# Borrmann transmission through a thick perfect crystal

## Setting and claim

**Student:** A slab of thickness $t$ and linear absorption coefficient $\mu$, crossed at an angle $\theta$ to its normal, transmits the fraction $\exp(-\mu t/\cos\theta)$. How can turning it to a Bragg reflection let more through? The same atoms are in the way.

**Lecturer:** An atom absorbs in proportion to the squared electric field at its position, and at a Bragg reflection that field is a standing wave. We will show by two methods that the radiation divides into two wave fields, whose intensities decay per unit depth with the coefficients

$$\mu_\mp=\frac{\mu}{\cos\theta_B}\,(1\mp C\epsilon). \tag{1}$$

The transmission carried by the weakly absorbed field is the Borrmann effect.

**Student:** Define the geometry and the symbols first.

**Lecturer:** The slab fills $0\le z\le t$. The reflecting planes are normal to $x$, hence perpendicular to the surface: this is the symmetric Laue case. Their spacing is $d$, and $h=2\pi/d$. A plane wave with time factor $e^{-i\omega\tau}$ and vacuum wave number $k=2\pi/\lambda$ arrives along $(-\sin\theta_B,0,\cos\theta_B)$, where $2k\sin\theta_B=h$ and $\theta_B<45^\circ$. The diffracted wave travels along $(\sin\theta_B,0,\cos\theta_B)$. We retain these two waves and no others.

Their unit polarisation vectors are $\mathbf e_0$ and $\mathbf e_h$, and $C=\mathbf e_0\cdot\mathbf e_h$. For $\sigma$ polarisation both point along $y$, so $C=1$. For $\pi$ polarisation we take $\mathbf e_0=(\cos\theta_B,0,\sin\theta_B)$ and $\mathbf e_h=(\cos\theta_B,0,-\sin\theta_B)$, so $C=\cos2\theta_B$.

The crystal is nonmagnetic and has a periodic, thermally averaged, scalar susceptibility $\chi=\chi'+i\chi''$, with $|\chi|\ll1$ and $\chi''\ge0$. Its Fourier coefficients are the cell averages $\chi_0=\overline{\chi}$ and $\chi_{\pm h}=\overline{\chi e^{\mp ihx}}$. The crystal is centrosymmetric, and with the origin at an inversion centre the sine terms vanish:

$$\chi_h=\chi_{-h}=\chi_h'+i\chi_h'',\qquad \chi_h'=\overline{\chi'\cos hx},\qquad \chi_h''=\overline{\chi''\cos hx}.$$

A single wave in this medium has the wave number $k(1+\chi_0/2)$, and its intensity decays at twice the imaginary part of that. This fixes $\mu$, and we define $\epsilon$ beside it:

$$\mu=k\chi_0'',\qquad \epsilon=\frac{\chi_h''}{\chi_0''}. \tag{2}$$

**Student:** If $\epsilon$ exceeded one, your crystal would amplify. And its sign depends on the origin.

**Lecturer:** Since $\chi''\ge0$ and $|\cos hx|\le1$, we have $|\epsilon|\le1$, so neither coefficient is negative. Shifting the origin by $d/2$ reverses the signs of both $\chi_h$ and $\chi_{-h}$, which exchanges the labels of the two fields. We choose the origin that makes $\epsilon\ge0$.

## First derivation: eigenvalues of the wave equation

**Lecturer:** Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k^2(1+\chi)\mathbf E$. The displacement $\mathbf D$ is proportional to $(1+\chi)\mathbf E$ and has no divergence. Writing $1/(1+\chi)=1-\chi$ to first order, we obtain

$$\nabla^2\mathbf D+k^2\mathbf D=-\nabla\times\nabla\times(\chi\mathbf D). \tag{3}$$

Try a Bloch wave with two components,

$$\mathbf D=D_0\,\mathbf e_0\,e^{i\mathbf K_0\cdot\mathbf r}+D_h\,\mathbf e_h\,e^{i\mathbf K_h\cdot\mathbf r},$$

with $\mathbf K_0=(-h/2,0,K_z)$ and $\mathbf K_h=(h/2,0,K_z)$.

**Student:** You have kept the vacuum Bragg angle inside the crystal. Refraction should spoil that.

**Lecturer:** The surface conserves the tangential component of the wave vector, and here that is the $x$ component, which the Bragg condition fixes. Refraction changes $K_z$, which the two waves share. Both therefore have the same $K^2=h^2/4+K_z^2$.

Acting on a plane wave, the double curl gives $K^2$ times the part of the amplitude transverse to the wave vector. Collect the terms of (3) that carry each exponential and project them on $\mathbf e_0$ and $\mathbf e_h$:

$$(K^2-k^2)D_0=K^2(\chi_0D_0+C\chi_{-h}D_h),$$

$$(K^2-k^2)D_h=K^2(C\chi_hD_0+\chi_0D_h).$$

Put $K_z=k\cos\theta_B+q$. To first order in $\chi$, the factor on the left is $2kq\cos\theta_B$, and $K^2$ on the right becomes $k^2$. With $\chi_{-h}=\chi_h$,

$$q\begin{pmatrix}D_0\\D_h\end{pmatrix}=\frac{k}{2\cos\theta_B}\begin{pmatrix}\chi_0&C\chi_h\\C\chi_h&\chi_0\end{pmatrix}\begin{pmatrix}D_0\\D_h\end{pmatrix}. \tag{4}$$

The eigenvectors are $(1,\mp1)$, and their eigenvalues are

$$q_\mp=\frac{k}{2\cos\theta_B}(\chi_0\mp C\chi_h).$$

The intensity of each eigenwave falls as $\exp(-2z\,\mathrm{Im}\,q_\mp)$. Hence

$$\mu_\mp=2\,\mathrm{Im}\,q_\mp=\frac{k(\chi_0''\mp C\chi_h'')}{\cos\theta_B},$$

which is (1) by the definitions (2).

**Student:** A weakly damped solution is useless unless the incident beam excites it.

**Lecturer:** To lowest order in $\chi$ the amplitudes are continuous at the surface, so at $z=0$ they are $(1,0)$. That is half of $(1,-1)$ plus half of $(1,1)$. At depth $z$, apart from the common factor $e^{ikz\cos\theta_B}$,

$$D_0=\tfrac12\left(e^{iq_+z}+e^{iq_-z}\right),\qquad D_h=\tfrac12\left(e^{iq_+z}-e^{iq_-z}\right).$$

Both beams leave at the same angle to the normal, so their fractions of the incident power are the squared moduli at $z=t$:

$$I_{0,h}=\tfrac14\left[e^{-\mu_-t}+e^{-\mu_+t}\pm2e^{-\mu t/\cos\theta_B}\cos\frac{2\pi t}{\Lambda}\right]. \tag{5}$$

The upper sign belongs to the forward beam, and $\Lambda=\lambda\cos\theta_B/(C|\chi_h'|)$ is the beat length of the two fields.

**Student:** So for $\mu t\gg1$ the first term wins.

**Lecturer:** That condition is not sufficient: with $\epsilon=0$ the two fields decay alike at any thickness. Relative to the first term, the second is $\exp(-2C\epsilon\mu t/\cos\theta_B)$, and the third has the amplitude $2\exp(-C\epsilon\mu t/\cos\theta_B)$. The thick-crystal limit is therefore

$$I_0\simeq I_h\simeq\tfrac14e^{-\mu_-t}\qquad\text{for}\quad \frac{C\epsilon\mu t}{\cos\theta_B}\gg1. \tag{6}$$

When $C\epsilon$ is of order one, $\mu t\gg1$ does secure it.

## Second derivation: symmetry and energy balance

**Student:** The matrix gives the answer, but I cannot see why the atoms fail to absorb. Can you reach (1) without solving the wave equation?

**Lecturer:** Yes. Symmetry will fix the shape of each field, and Poynting's theorem will fix its decay. The two waves exchange momentum along $x$, so they are coupled by the structure averaged over $y$ and $z$. Inversion symmetry makes that average even in $x$, and the plane $x=0$ is then a mirror.

At the Bragg angle the mirror turns $\mathbf e_0e^{-ihx/2}$ into $\mathbf e_he^{ihx/2}$ for $\sigma$ polarisation, and into its negative for $\pi$ polarisation. In either case the two patterns

$$\mathbf F_\mp(x)=\mathbf e_0\,e^{-ihx/2}\mp\mathbf e_h\,e^{ihx/2}$$

have definite and opposite parities. The incident wave at the surface is proportional to $\tfrac12(\mathbf F_-+\mathbf F_+)$.

**Student:** Why should a pattern keep its shape while it is being absorbed? Absorption could eat away its crests.

**Lecturer:** A linear medium with a mirror plane cannot turn an even field into an odd one, whether it absorbs or not. For a given polarisation, two waves allow one pattern of each parity, so neither pattern has another into which it could change. Each field therefore has the form

$$\mathbf E_\mp=A_\mp(z)\,e^{ikz\cos\theta_B}\,\mathbf F_\mp(x),$$

where the amplitude varies slowly over a wavelength because the medium is weak. Its squared modulus is

$$|\mathbf E_\mp|^2=2|A_\mp|^2\,(1\mp C\cos hx). \tag{7}$$

Now count the energy. A plane wave of amplitude $A$ carries the intensity $|A|^2/2Z_0$, where $Z_0$ is the vacuum impedance. Each field contains two such waves inclined at $\theta_B$, and their interference term averages to zero over a period in $x$. The mean flux along the normal is

$$S_\mp=\frac{|A_\mp|^2\cos\theta_B}{Z_0}.$$

Treat the atoms as identical, isotropic point absorbers with cross-section $\sigma_a$ and mean number density $n$. An atom takes the power $\sigma_a|\mathbf E|^2/2Z_0$, evaluated at its own position. Let angle brackets denote the average over the positions of the atoms. By (7), the power absorbed per unit volume is

$$P_\mp=\frac{n\sigma_a|A_\mp|^2}{Z_0}\left(1\mp C\langle\cos hx\rangle\right).$$

In the steady state Poynting's theorem, averaged over a period in $x$, reads $dS_\mp/dz=-P_\mp$. The flux thus decays exponentially, with the coefficient

$$\mu_\mp=\frac{P_\mp}{S_\mp}=\frac{n\sigma_a}{\cos\theta_B}\left(1\mp C\langle\cos hx\rangle\right). \tag{8}$$

**Student:** That resembles (1), but it contains no susceptibility. You still have to show that the constants agree.

**Lecturer:** The same balance for a single plane wave gives $\mu=n\sigma_a$. A medium dissipates the power density $k\chi''|\mathbf E|^2/2Z_0$, so our absorbers, with local density $n(\mathbf r)$, correspond to $\chi''=\sigma_an(\mathbf r)/k$. Inserting this in (2) gives

$$\epsilon=\langle\cos hx\rangle, \tag{9}$$

and (8) becomes (1).

The transmitted power follows too. Each field starts with half the incident amplitude, so it carries half the incident flux. Cross terms between fields of opposite parity are odd in $x$ and drop out of the mean flux. Thus

$$I_0+I_h=\tfrac12\left(e^{-\mu_-t}+e^{-\mu_+t}\right),$$

in agreement with (5). The surviving field contains its two waves with equal weight, so its power divides equally at the exit. That supplies the second factor of one half in (6).

**Student:** Then the atoms are spared because they sit at the nodes?

**Lecturer:** For $\sigma$ polarisation, $|\mathbf F_-|^2=4\sin^2(hx/2)$ vanishes on the planes $x=jd$, with $j$ an integer, while $|\mathbf F_+|^2$ peaks there. Point atoms at rest on those planes would give $\mu_-=0$ and $\mu_+=2\mu/\cos\theta_B$. For $\pi$ polarisation, $\mathbf F_-$ keeps a $z$ component of magnitude $2\sin\theta_B$ on the planes, so even those atoms absorb.

Let the atoms be displaced from the planes by $u$ along $x$, with the Gaussian distribution of a harmonic crystal. The average in (9) is then the Debye–Waller factor,

$$\epsilon=\langle\cos hu\rangle=\exp\left(-\tfrac12h^2\langle u^2\rangle\right). \tag{10}$$

In this model the $\sigma$ field loses energy because vibration carries the atoms out of its nodes.

## A model of a float-zone silicon slab

**Student:** The diamond structure has two sublattices. Can both lie in the nodes?

**Lecturer:** For the 220 reflection they do. In cubic coordinates $X,Y,Z$, with lattice parameter $a$, we have $x=(X+Y)/\sqrt2$ and $d=a/\sqrt8$. The sum $X+Y$ is a multiple of $a/2$ on the face-centred sites, and the shift $(a/4)(1,1,1)$ to the second sublattice adds another $a/2$. Every site therefore lies on a plane $x=jd$. The bond midpoint $(a/8)(1,-1,-1)$ is an inversion centre on the plane $x=0$, as our choice of origin requires.

Represent the float-zone slab by a perfect crystal of this structure, 2 mm thick, at 300 K. The assumed parameters of the model are:

- a wavelength of 0.154 nm, standing for Cu K$\alpha$;
- a lattice parameter of 0.54 nm;
- an absorption coefficient $\mu$ of 150 cm⁻¹;
- real susceptibilities $\chi_0'$ = −1.5 × 10⁻⁵ and $\chi_h'$ = −9.0 × 10⁻⁶.

For the vibrations we assume a Debye spectrum. A mode of frequency $\Omega$ contributes $(\hbar/2m\Omega)\coth(\hbar\Omega/2k_BT)$ to $\langle u^2\rangle$, with the weight $3\Omega^2d\Omega/\Omega_D^3$ up to $\Omega_D=k_B\Theta/\hbar$. With $s=\Omega/\Omega_D$,

$$\langle u^2\rangle=\frac{3\hbar^2}{2mk_B\Theta}\int_0^1s\coth\frac{s\Theta}{2T}\,ds.$$

The atomic mass $m$ is given as 28.09 amu, and the compiled Debye temperature $\Theta$ of silicon is 645 K (Råsander 2015). The root-mean-square displacement is then 0.0648 Å, and (10) gives $\epsilon$ = 0.9775. The Bragg angle is 23.8°, and $\mu t/\cos\theta_B$ = 32.8. Equations (1) and (6) give these results for the model:

| Polarisation | $C$ | $\mu_-t$ | $\mu_+t$ | $I_0\simeq I_h$ |
|---|---|---|---|---|
| $\sigma$ | 1 | 0.736 | 64.8 | 0.120 |
| $\pi$ | 0.675 | 11.2 | 54.4 | 3.55 × 10⁻⁶ |

Without diffraction, the same path would transmit 5.8 × 10⁻¹⁵. With it, each $\sigma$ beam carries more than a tenth of the incident $\sigma$ power. For unpolarised incidence, the emerging ratio of $\pi$ to $\sigma$ power is 3.0 × 10⁻⁵, so the slab acts as a polariser.

**Student:** The beat length for $\sigma$ is just 0.0157 mm. Shouldn't the result oscillate with thickness?

**Lecturer:** A beat needs both fields. The amplitude of the oscillating term in (5), relative to the first term, is 2.4 × 10⁻¹⁴ for $\sigma$ and 8.1 × 10⁻¹⁰ for $\pi$. The limit (6) holds for both.

## Why a defect casts a shadow

**Student:** A lattice displacement adds no absorbing atoms. Why should it darken the beam?

**Lecturer:** It moves the atoms out of the nodes. Take a model fault parallel to the surface, beyond which the lattice is rigidly displaced by $w$ along $x$, and put $\varphi=hw$. Let the layers before and behind the fault each satisfy the thickness condition in (6). The field arriving at the fault is then $\mathbf F_-(x)$, whereas the patterns that propagate behind it are centred on the displaced planes. The field is continuous, and the definition of $\mathbf F_\mp$ gives

$$\mathbf F_-(x)=\cos\frac{\varphi}{2}\,\mathbf F_-(x-w)-i\sin\frac{\varphi}{2}\,\mathbf F_+(x-w).$$

The fraction $\sin^2(\varphi/2)$ of the power passes into the strongly absorbed field and is lost. Hence

$$I_0\simeq I_h\simeq\tfrac14\cos^2\frac{\varphi}{2}\;e^{-\mu_-t}. \tag{11}$$

The first route agrees. The displacement multiplies $\chi_{\pm h}$ by $e^{\mp i\varphi}$, so the weakly absorbed eigenvector becomes $(1,-e^{-i\varphi})/\sqrt2$. Its squared overlap with $(1,-1)/\sqrt2$ is $\cos^2(\varphi/2)$.

For $w=d/3$ the factor is $1/4$, and each $\sigma$ beam of the model drops from 0.120 to 0.0299. If faulted and perfect areas are each wide enough to count as laterally uniform, the faulted area appears dark in both beams. A displacement parallel to the planes, or by a whole number of spacings, leaves $\cos^2(\varphi/2)=1$ and casts no shadow in this reflection.

## What each route assumes

**Student:** Are the routes independent, or have you used the same premises twice?

**Lecturer:** They share the physical setting and differ in method. Both assume a monochromatic plane wave, a perfect and laterally unbounded slab, a weak linear response and two waves. Both take the symmetric Laue geometry at the Bragg angle, and both count absorption as the sole loss, leaving out scattering into other directions.

The first route also assumes a scalar susceptibility, and it expands the wave equation to first order in it. It needs no picture of the absorbers, so $\epsilon$ enters as a parameter. It uses centrosymmetry at one step, in setting $\chi_{-h}=\chi_h$. Without that step the eigenvalues contain $\sqrt{\chi_h\chi_{-h}}$ in place of $\chi_h$. Because it finds the complex $q_\mp$, it also gives the relative phase of the fields and the beat term in (5).

The second route assumes a mirror symmetry that exchanges the two waves, a slowly varying amplitude and local, isotropic absorption. It never uses the real part of the susceptibility, so it yields no beat length. Its point absorbers give $\epsilon$ the meaning (9), and the further premise of Gaussian displacements gives the value (10).

**Student:** Then a slight tilt of the crystal should separate them.

**Lecturer:** It does. At the incidence angle $\theta_B+\Delta\theta$ the two waves no longer have opposite $x$ components, so the mirror does not exchange them, and the second route loses its premise.

In the first route, to first order in $\Delta\theta$, the values of $K^2$ for the two waves shift by $\pm k^2\delta$, with $\delta=\Delta\theta\sin2\theta_B$. The diagonal entries of the matrix in (4) become $\chi_0-\delta$ and $\chi_0+\delta$, and its eigenvalues become $\chi_0\mp\sqrt{C^2\chi_h^2+\delta^2}$. We take the root that reduces to $C\chi_h$ at $\delta=0$. With the added premise $|\chi_h''|\ll|\chi_h'|$, expansion to first order in $\chi_h''$ gives

$$\mu_\mp=\frac{\mu}{\cos\theta_B}\left(1\mp\frac{C\epsilon}{\sqrt{1+\eta^2}}\right),\qquad \eta=\frac{\Delta\theta\,\sin2\theta_B}{C|\chi_h'|}.$$

For the $\sigma$ field of the model, $\eta=1$ corresponds to a tilt of 12.2 µrad, which raises $\mu_-t$ from 0.736 to 10.1. The coefficient $\mu_-$ is smallest at $\eta=0$, where the premises of both routes hold and both give (1).

The absorption exponents $\mu_\mp t$ of the two fields are plotted against the tilt for the model slab, with $t$ = 2 mm and $\epsilon$ = 0.9775. They lie symmetrically about the value without diffraction, $\mu t/\cos\theta_B$ = 32.8, and approach it as the tilt grows in either direction. At the Bragg angle $\mu_-t$ falls to 0.736 for $\sigma$ polarisation, whereas the $\pi$ dip is narrower and shallower by the factor $C$ = 0.675 and reaches only 11.2.

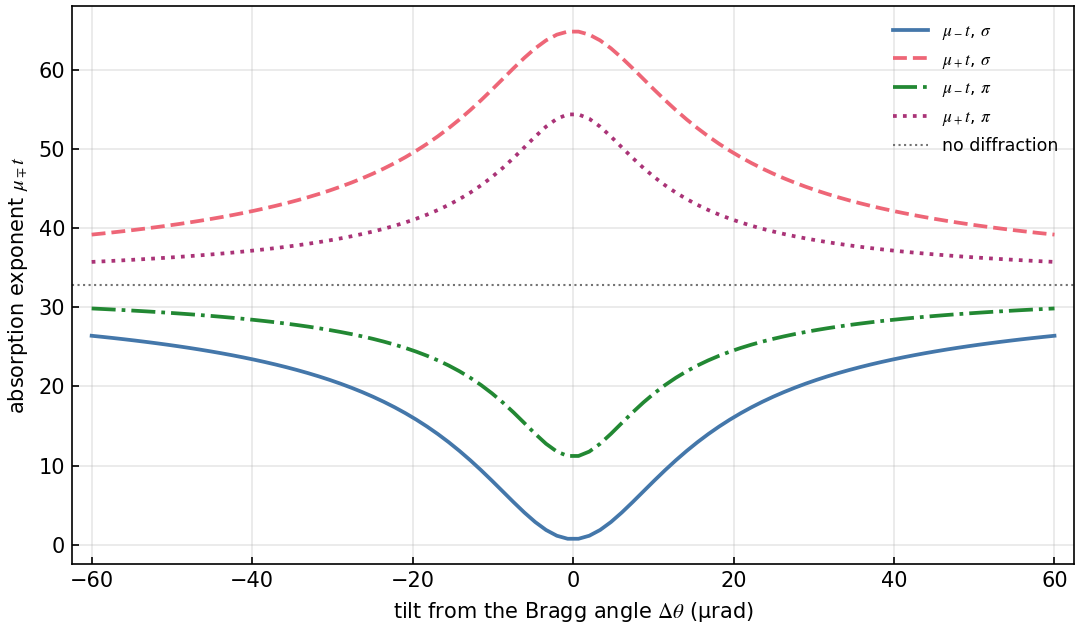

